You need the lower-component density $\phi^2$ of the 1s electron in one-electron gold, Au$^{78+}$, with a point nucleus. The exact Dirac upper function $g$ is given, and $\phi=g'/(2Mc)$, where $g'$ is its radial derivative. Choose $M$ for three jobs:

- **A:** error in $\phi^2$ below 20% from 0.003 to 0.06 bohr, with an $M$ that does not contain the state's energy $E$.
- **B:** the same restriction on $M$, but error below 12% from 0.02 to 0.05 bohr.
- **C:** error below 5% from 0.003 to 0.06 bohr; $M$ may contain $E$.

In the figure, $V$ is the nuclear potential, $c$ the speed of light, and $E$ excludes the rest energy; all are in atomic units.

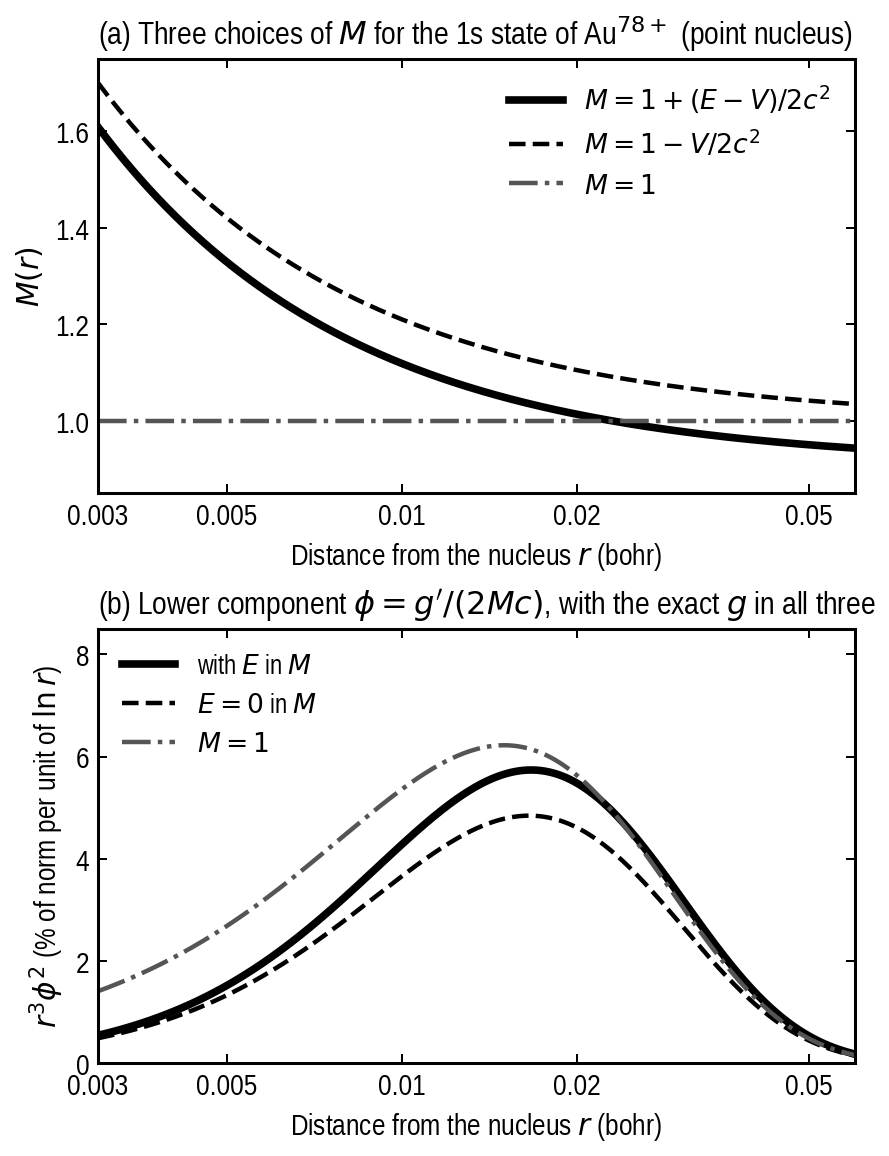

Since $g$ is fixed, $\phi^2$ scales as $1/M^2$. Panel (a) therefore gives each error as a squared ratio to the solid curve.

**Job A: $M=1-V/2c^2$.** The dashed curve stands above the solid one by the constant amount $-E/2c^2$. That gap weighs most where $M$ is smallest, so the worst point is the right edge: $(0.94/1.03)^2\approx0.83$. The density is 17% too low there, a margin of about 3 percentage points. $M=1$ fails at the left edge, where it makes $\phi^2$ too large by a factor of $1.6^2\approx2.6$.

**Job B: $M=1$.** Find where the solid curve crosses the grey line in (a). At that same radius the two corresponding densities meet in (b), and it lies inside the window, so the error changes sign there and stays small on both sides. The worst point is 0.05 bohr: $0.95^2\approx0.90$, or 10% too low, with about 2 points to spare. The dashed choice is about 17% low there and fails.

**Job C: $M=1+(E-V)/2c^2$.** This is exact for the s state, so all 5 points are left. The dashed choice is at least 10% low throughout the window, and $M=1$ fails at the left edge as before. The price is that you must know $E$ and build a new $M$ for each state.